In the construction of pseudopotentials, the core density $n_c$ is often expected to matter for exchange only where it rivals the valence density $n_v$. This holds for small changes of $n_v$, but not for ionization. The local exchange potential $v_x(n)=-(3n/\pi)^{1/3}$ (atomic units) is steepest near zero density, where even a thin core tail counts. The example is a sodium atom in exchange-only local-density theory, with a 3s pseudo-density and a frozen core. The atom is treated as spin-unpolarized, although the real one has an unpaired electron.

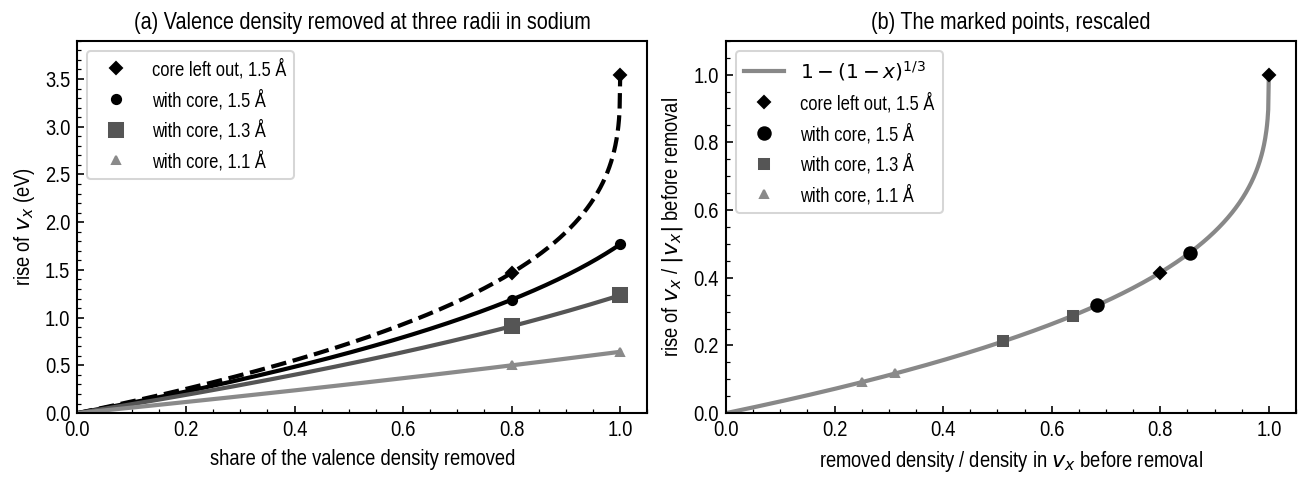

The two black curves in panel (a) describe the same place, 1.5 Å from the nucleus, without and with the core in $v_x$. They leave the origin almost together and are still close at half removal. Most of their final separation arises in the last fifth of the removal, and at the right edge omitting the core has doubled the rise.

Panel (b) shows how little core this takes. The right-hand black circle marks complete valence removal with the core retained. Its abscissa is the valence share of the original density, about 0.85, so the core supplies only 0.15, roughly a sixth of $n_v$. The circle's vertical distance from 1 is the fraction of the exchange potential that this core sustains alone: $0.15^{1/3}\approx0.53$. About one seventh of the density thus holds more than half of the potential.

All the points lie on one curve; the core only limits how far along it a removal can go. At 1.1 Å, where the core is denser than the valence, both triangles stay on the gently bent foot, which is why their line in panel (a) looks nearly straight.

The nonlinear core correction keeps $n_c$ inside $v_x$ both when the potential is unscreened and when it is used. A real core also relaxes on ionization; in Na⁺ this lowers its density at 1.5 Å by about 12%, which changes the factor of two only slightly.